# The field at the corner of a depleted bar

A long silicon bar, 10 nm square in section, is fully depleted and carries a uniform positive donor charge. All four sides are held at one potential, with no oxide in between. The solid curves follow the exact electrostatic solution from the centre outwards. The dashed curve also satisfies Poisson's equation with this charge, but has equal curvatures along $x$ and $y$ everywhere.

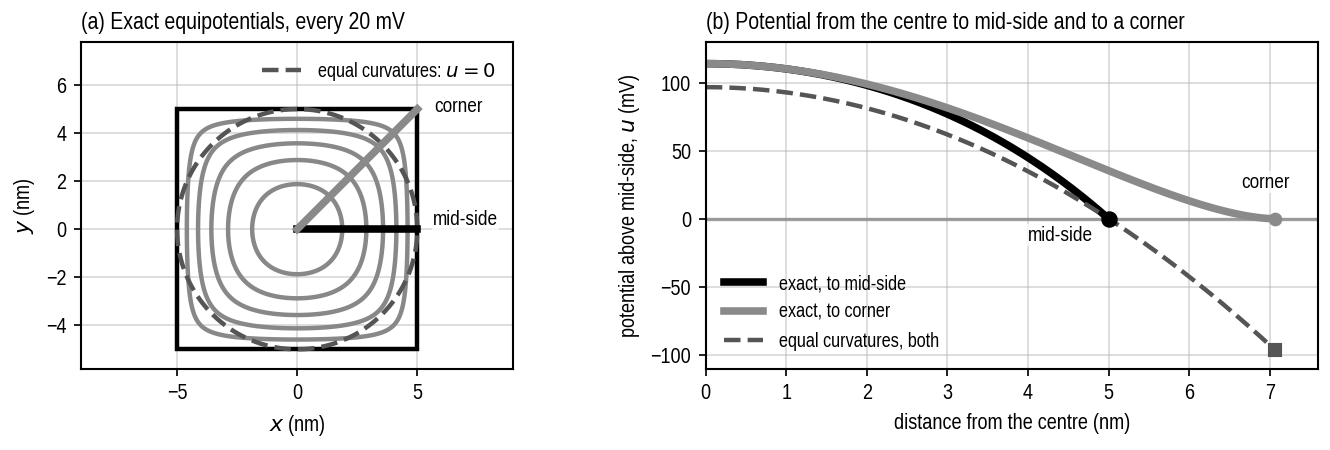

In panel (b), compare the slopes with which the three curves reach their end markers. Why does the field vanish at the corner in the exact solution?

**A.** Mirror symmetry about the diagonal cancels it.

**B.** The path to the corner is longer, so the same voltage drop is spread more thinly.

**C.** Two equipotential sides meet there, and each removes one field component.

**D.** Near the corner the potential curves upwards in every direction, as at the bottom of a bowl.

## Answer: C

A side at constant potential allows no field along itself. At the corner the two sides are perpendicular, so both components must vanish. This works because the field stays continuous at a 90° interior corner; at a re-entrant one it would diverge. With a gate oxide, the silicon sides are no longer equipotentials and this argument lapses.

**A fails** because symmetry removes only the component across the diagonal. The dashed solution has the same mirror symmetry, yet look at its slope at the square marker. Its zero contour in panel (a) shows what it lacks: it touches each side at only one point.

**B fails** because the longer path lowers the *mean* slope only by a factor $\sqrt2$, from about 23 to 16 mV/nm. It cannot flatten the end of the curve.

**D fails** because the positive charge requires the curvatures in two perpendicular directions to have a negative sum. The grey curve does bend upwards near its end, so the potential must bend downwards even more strongly across the diagonal.